\section*{Pressure and biaxial strain in In--Ga interdiffusion: the Aziz relation}

\subsection*{1. Setting, conventions, premises}

Consider a layer of $\mathrm{In}_x\mathrm{Ga}_{1-x}\mathrm{As}$ grown coherently on GaAs(001). Axes 1 and 2 lie in the plane along $[100]$ and $[010]$; axis 3 is the surface normal. In and Ga exchange on the group-III sublattice, and $D_{33}$ is the interdiffusion coefficient along axis 3.

\textbf{Conventions.}
\begin{itemize}
\item Tensile stress and tensile strain are positive. Hydrostatic pressure $p$ is the stress $\sigma_{ij}=-p\,\delta_{ij}$.
\item $\sigma:V=\sum_{ij}\sigma_{ij}V_{ij}$. In derivatives, $\sigma_{ij}$ and $\sigma_{ji}$ count as separate variables.
\item $\varepsilon$ is the in-plane strain of the layer, measured from its own stress-free state at the same composition.
\item Diffusion lengths are measured in the coordinates of the unstrained lattice.
\item Derivatives are taken at zero stress, at fixed temperature $T$, composition and arsenic chemical potential $\mu_{\mathrm{As}}$.
\end{itemize}

The two quantities to be related are
\begin{equation}
V=-kT\,\frac{\partial\ln D}{\partial p},\qquad
Q'=-kT\,\frac{\partial\ln D_{33}}{\partial\varepsilon}.
\label{eq:def}
\end{equation}
$V$ is a volume and $Q'$ is an energy per unit strain. A positive $Q'$ means that compression in the plane raises $D_{33}$.

\textbf{Premises.}
\begin{enumerate}
\item The random alloy has, on average, the cubic symmetry of zinc blende. Its group-III atoms are treated as one average species.
\item One neutral, dilute defect species carries the exchange: either group-III vacancies or group-III interstitials.
\item The defects are in equilibrium with the free (001) surface, where lattice units are added or removed at kinks. The arsenic needed or released is exchanged with a reservoir at fixed $\mu_{\mathrm{As}}$.
\item The coefficient factorises as
\begin{equation}
D_{33}=\Theta\,c\,M_{33},
\label{eq:factor}
\end{equation}
with $c$ the defect concentration per site, $M_{33}$ the exchange mobility per defect along axis 3, and $\Theta$ a thermodynamic factor independent of stress.
\item Stress is uniform, elasticity is linear, and $\ln D_{33}$ is linear in stress:
\begin{equation}
D_{33}(\sigma)=D(0)\,\exp\!\left(\frac{\sigma:V^{*}}{kT}\right).
\label{eq:law}
\end{equation}
\end{enumerate}

By \eqref{eq:factor}, the activation tensor is a sum of a formation and a migration part:
\begin{equation}
V^{*}_{ij}=V^{f}_{ij}+V^{m}_{ij},\qquad
V^{f}_{ij}=kT\frac{\partial\ln c}{\partial\sigma_{ij}},\qquad
V^{m}_{ij}=kT\frac{\partial\ln M_{33}}{\partial\sigma_{ij}}.
\label{eq:split}
\end{equation}

\subsection*{2. Formation tensor}

\textbf{Work of the stress.} Let a body of reference volume $V_0$ change its strain by $\delta\varepsilon_{ij}$ when one defect forms. The external stress does the work $V_0\,\sigma:\delta\varepsilon$. To first order the formation free energy is therefore
\begin{equation}
G^{f}(\sigma)=G^{f}(0)-\sigma:V^{f},\qquad V^{f}_{ij}=V_0\,\delta\varepsilon_{ij}.
\label{eq:work}
\end{equation}
Since $c\propto\exp(-G^{f}/kT)$ for dilute defects, this $V^{f}$ is the one in \eqref{eq:split}. It has two parts.

\textbf{Surface part.} To form a vacancy, a group-III atom leaves the interior and joins the surface. With one As atom from the reservoir it builds one formula unit of volume $\Omega$:
\begin{equation}
\mathrm{III}_{\mathrm{III}}+\mathrm{As(reservoir)}\;\rightarrow\;\mathrm{vacancy}+\mathrm{III\,As(surface)}.
\end{equation}
The conventional cubic cell of edge $a$ holds four formula units, so
\begin{equation}
\Omega=\frac{a^{3}}{4}.
\label{eq:omega}
\end{equation}
Let the layer have area $A$ and thickness $h$. The added unit raises the mean thickness by $\Omega/A$ and leaves the in-plane dimensions unchanged. Hence $\delta\varepsilon_{33}=\Omega/(Ah)=\Omega/V_0$, and the contribution to $V^{f}$ is $\Omega$ in the 33 element and zero elsewhere.

For an interstitial the process runs the other way: a surface unit is taken apart, its group-III atom enters the interior, and its As atom goes to the reservoir. The 33 element is then $-\Omega$.

\textbf{Relaxation part.} The lattice around the defect relaxes. If the defect has orientations $k=1,\dots,n$, equivalent under the cubic symmetry and with relaxation tensors $V^{(k)}$, then
\begin{equation}
c\propto\sum_{k=1}^{n}\exp\!\left(\frac{\sigma:V^{(k)}}{kT}\right)
\;\Rightarrow\;
kT\left.\frac{\partial\ln c}{\partial\sigma_{ij}}\right|_{0}=\frac1n\sum_{k=1}^{n}V^{(k)}_{ij}.
\label{eq:orient}
\end{equation}
The mean over all equivalent orientations is invariant under the cubic symmetry. A symmetric second-rank tensor with that invariance is a multiple of $\delta_{ij}$. Averaging preserves the trace, which is the relaxation volume $V^{r}$, so the mean is $(V^{r}/3)\,\delta_{ij}$. For example, a defect with principal values $(u,w,w)$ and its unique axis along any of the three cube axes has the mean $\tfrac13(u+2w)\,\delta_{ij}$.

\textbf{Sum.} With the upper sign for vacancies and the lower for interstitials,
\begin{equation}
V^{f}=\pm\Omega
\begin{pmatrix}0&0&0\\0&0&0\\0&0&1\end{pmatrix}
+\frac{V^{r}}{3}
\begin{pmatrix}1&0&0\\0&1&0\\0&0&1\end{pmatrix}.
\label{eq:vf}
\end{equation}

\textbf{Clamped layer.} The substrate fixes the in-plane strain, whereas \eqref{eq:work} was written for given stress. Both give the same first-order term, for two reasons.
\begin{itemize}
\item At given strain, the relaxation part of the defect energy is $-P:\varepsilon$ with the elastic dipole $P_{ij}=\sum_{kl}C_{ijkl}V^{r}_{kl}$, where $V^{r}_{kl}=(V^{r}/3)\delta_{kl}$. Because $C_{ijkl}=C_{klij}$, this equals $-\sum_{kl}V^{r}_{kl}\sigma_{kl}$.
\item A unit added to the strained surface carries its elastic energy $\tfrac12\Omega\,\sigma:\varepsilon$. This is quadratic in strain and drops out of the derivative at zero strain.
\end{itemize}

\subsection*{3. Migration tensor}

\textbf{Symmetry.} $M_{33}$ refers to axis 3. Zinc blende has a fourfold rotary inversion about this axis, which maps axis 1 to 2, 2 to $-1$ and 3 to $-3$, and leaves $M_{33}$ unchanged. Invariance of $V^{m}$ under it requires $V^{m}_{11}=V^{m}_{22}$ and makes all off-diagonal elements vanish:
\begin{equation}
V^{m}=
\begin{pmatrix}V^{m}_{\perp}&0&0\\0&V^{m}_{\perp}&0\\0&0&V^{m}_{\parallel}\end{pmatrix}.
\label{eq:vm}
\end{equation}
$V^{m}_{\parallel}$ belongs to the axis of diffusion and $V^{m}_{\perp}$ to each of the two axes normal to it. These are volumes per axis; the full migration volume is $V^{m}_{\parallel}+2V^{m}_{\perp}$.

\textbf{Example: vacancy jumps.} The group-III sublattice is face-centred cubic, with twelve nearest-neighbour jumps of type $\tfrac a2\langle110\rangle$. Take a model in which the correlation factor does not depend on stress and the saddle point has the symmetry of the jumping pair. For the jump along $[101]$ the saddle-point tensor then has the elements
\begin{equation}
V_{11}=V_{33}=v_A,\qquad V_{22}=v_B,\qquad V_{13}=V_{31}=v_C,
\end{equation}
and the others vanish. The jump along $[10\bar1]$ has $-v_C$ in place of $v_C$. Jumps along $[011]$ and $[01\bar1]$ follow by exchange of axes 1 and 2.

Eight of the twelve jumps move the vacancy along axis 3, all by the same distance $a/2$. So
\begin{equation}
M_{33}\propto\sum_{j=1}^{8}\exp\!\left(\frac{\sigma:V^{(j)}}{kT}\right),
\end{equation}
and, as in \eqref{eq:orient}, $V^{m}$ is the mean of the eight tensors. The elements $\pm v_C$ cancel, which leaves
\begin{equation}
V^{m}_{\parallel}=v_A,\qquad V^{m}_{\perp}=\frac{v_A+v_B}{2},\qquad
V^{m}_{\parallel}-V^{m}_{\perp}=\frac{v_A-v_B}{2}.
\end{equation}
The anisotropy vanishes in this model if $v_A=v_B$.

\subsection*{4. Hydrostatic pressure}

Under pressure the crystal stays cubic, so $D_{11}=D_{22}=D_{33}=D$. Insert $\sigma_{ij}=-p\,\delta_{ij}$ in \eqref{eq:law}:
\begin{equation}
\ln\frac{D(p)}{D(0)}=-\frac{p}{kT}\left(V^{*}_{11}+V^{*}_{22}+V^{*}_{33}\right).
\end{equation}
The definition \eqref{eq:def} and the tensors \eqref{eq:vf} and \eqref{eq:vm} give
\begin{equation}
V=\pm\Omega+V^{r}+V^{m}_{\parallel}+2V^{m}_{\perp}.
\label{eq:V}
\end{equation}

\subsection*{5. Biaxial strain}

\textbf{Stress in the layer.} The surface is free, so $\sigma_{33}=0$. With the cubic elastic constants $C_{11}$ and $C_{12}$,
\begin{equation}
0=\sigma_{33}=2C_{12}\,\varepsilon+C_{11}\,\varepsilon_{33}
\;\Rightarrow\;
\varepsilon_{33}=-\frac{2C_{12}}{C_{11}}\,\varepsilon.
\end{equation}
The in-plane stress follows:
\begin{equation}
\sigma_{11}=\sigma_{22}=(C_{11}+C_{12})\,\varepsilon+C_{12}\,\varepsilon_{33}=Y\varepsilon,\qquad
Y=C_{11}+C_{12}-\frac{2C_{12}^{2}}{C_{11}}.
\label{eq:Y}
\end{equation}
$Y$ is the biaxial modulus of the (001) layer.

\textbf{Response of $D_{33}$.} Two elements of $V^{*}$ meet a non-zero stress:
\begin{equation}
\ln\frac{D_{33}(\varepsilon)}{D(0)}
=\frac{Y\varepsilon}{kT}\left(V^{*}_{11}+V^{*}_{22}\right)
=\frac{Y\varepsilon}{kT}\left(\frac23V^{r}+2V^{m}_{\perp}\right).
\label{eq:biax}
\end{equation}
The term $\pm\Omega$ is absent, because the surface unit moves the surface along axis 3, where the stress is zero. With \eqref{eq:def},
\begin{equation}
\frac{Q'}{Y}=-\frac23V^{r}-2V^{m}_{\perp}.
\label{eq:Q}
\end{equation}

\subsection*{6. The relation}

$V^{r}$ enters \eqref{eq:V} with weight $1$ and \eqref{eq:Q} with weight $-\tfrac23$. Multiply \eqref{eq:Q} by $\tfrac32$:
\begin{equation}
\frac32\,\frac{Q'}{Y}=-V^{r}-3V^{m}_{\perp}.
\end{equation}
Add this to \eqref{eq:V}. The relaxation volume cancels, and $2V^{m}_{\perp}-3V^{m}_{\perp}=-V^{m}_{\perp}$:
\begin{equation}
\boxed{\;V+\frac32\,\frac{Q'}{Y}=\pm\Omega+\left(V^{m}_{\parallel}-V^{m}_{\perp}\right)\;}
\label{eq:aziz}
\end{equation}
with plus for vacancies and minus for interstitials. This is the Aziz relation.

\textbf{Consequences.}
\begin{itemize}
\item The left side contains two measurable responses. The right side contains a lattice volume of known sign and the migration anisotropy. If $|V^{m}_{\parallel}-V^{m}_{\perp}|<\Omega$, the sign of the left side identifies the mechanism.
\item Solved for the strain response, the relation reads
\begin{equation}
Q'=\frac{2Y}{3}\left[\pm\Omega+\left(V^{m}_{\parallel}-V^{m}_{\perp}\right)-V\right].
\label{eq:pred}
\end{equation}
\item For the same $V$ and the same anisotropy, the two mechanisms differ by
\begin{equation}
Q'_{\mathrm{vac}}-Q'_{\mathrm{int}}=\frac43\,Y\Omega .
\label{eq:gap}
\end{equation}
\item If $V$ lies between $-\Omega+(V^{m}_{\parallel}-V^{m}_{\perp})$ and $\Omega+(V^{m}_{\parallel}-V^{m}_{\perp})$, then $Q'$ is positive for vacancies and negative for interstitials.
\end{itemize}

\subsection*{7. Numerical illustration: a model InGaAs layer on GaAs}

\textbf{Task.} Pressure data for In--Ga interdiffusion are given. Predict the effect of the coherent strain on $D_{33}$ for each mechanism.

\textbf{Data.} At 1100~K a made-up reading states that a pressure of 1~GPa multiplies $D$ by 0.14, at fixed composition and $\mu_{\mathrm{As}}$. The following parameters of the model are assumed:
\begin{itemize}
\item stress-free lattice parameters of 0.57~nm for the layer and 0.565~nm for the substrate;
\item elastic constants of the layer $C_{11}=$ 120~GPa and $C_{12}=$ 50~GPa;
\item per-axis migration volumes $V^{m}_{\parallel}=$ 3~\AA$^3$ and $V^{m}_{\perp}=$ 1~\AA$^3$, the same for both mechanisms.
\end{itemize}

\textbf{Step 1: activation volume.} By \eqref{eq:law} and \eqref{eq:def}, $V=-(kT/p)\ln[D(p)/D(0)]=$ 29.9~\AA$^3$.

\textbf{Step 2: lattice and elastic quantities.} Equation \eqref{eq:omega} gives $\Omega=$ 46.3~\AA$^3$, and \eqref{eq:Y} gives $Y=$ 128~GPa. The coherent layer takes the in-plane lattice parameter of the substrate, so
\begin{equation}
\varepsilon=\frac{a_{\mathrm{substrate}}-a_{\mathrm{layer}}}{a_{\mathrm{layer}}},
\end{equation}
which is −0.877\,\%. The in-plane stress $Y\varepsilon$ is −1.13~GPa, a compression.

\textbf{Step 3: strain response.} Equation \eqref{eq:pred} gives $Q'$, and \eqref{eq:law} gives the factor $D_{33}(\varepsilon)/D(0)=\exp(-Q'\varepsilon/kT)$. The relaxation volume follows from \eqref{eq:V}.

\begin{center}
\begin{tabular}{lcc}
 & vacancies & interstitials\\ \hline
$V^{r}$ (\AA$^3$) & −21.4 & 71.2\\
$Q'$ (eV per unit strain) & 9.85 & −39.6\\
$D_{33}(\varepsilon)/D(0)$ & 2.49 & 0.0256
\end{tabular}
\end{center}

\textbf{Check.} Inserting $V^{r}$ and $V^{m}_{\perp}$ directly in \eqref{eq:biax} reproduces both factors. The two values of $Q'$ differ by 49.4~eV per unit strain, as \eqref{eq:gap} requires.

Step 3 is extended here to other activation volumes: $Q'$ from \eqref{eq:pred} is plotted against $V$ for both mechanisms, with $Y=$ 128~GPa, $\Omega=$ 46.3~\AA$^3$ and $V^{m}_{\parallel}-V^{m}_{\perp}=$ 2.00~\AA$^3$ held fixed. The lines are parallel and cross zero at $V=$ −44.3~\AA$^3$ for interstitials and 48.3~\AA$^3$ for vacancies. The value from the reading, 29.9~\AA$^3$, lies between these crossings, where the two mechanisms give $Q'$ opposite signs.

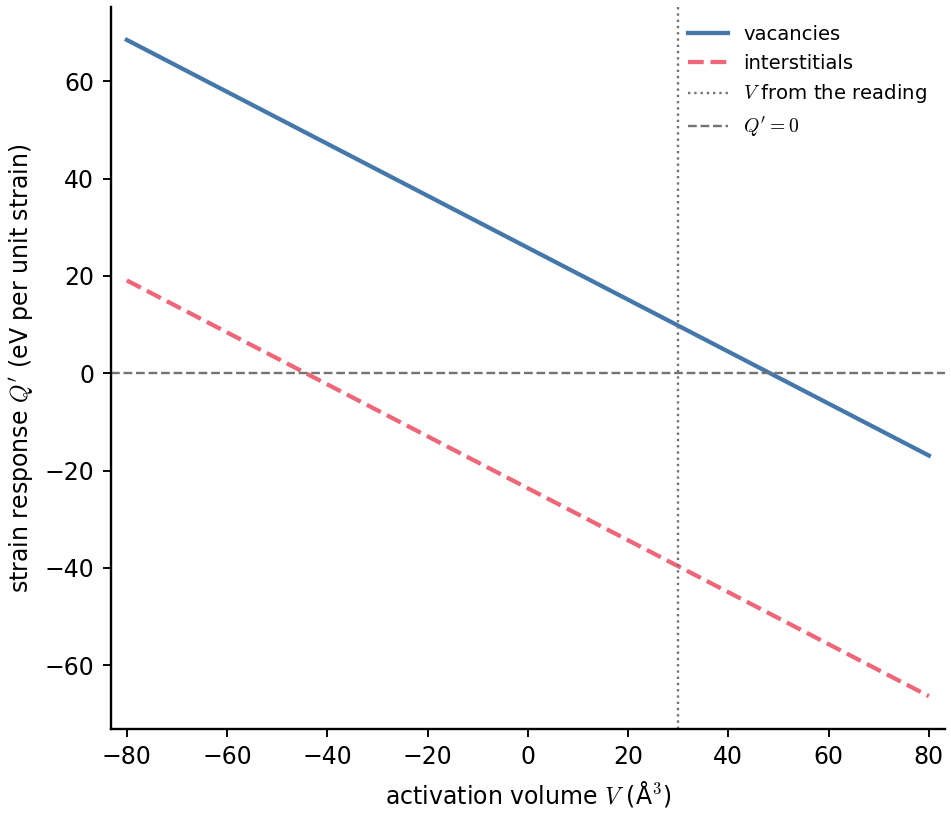

\textbf{Result.} In this model the same pressure reading leads to opposite strain effects. The compressive strain speeds up interdiffusion along the normal if vacancies carry it, and slows it down if interstitials do.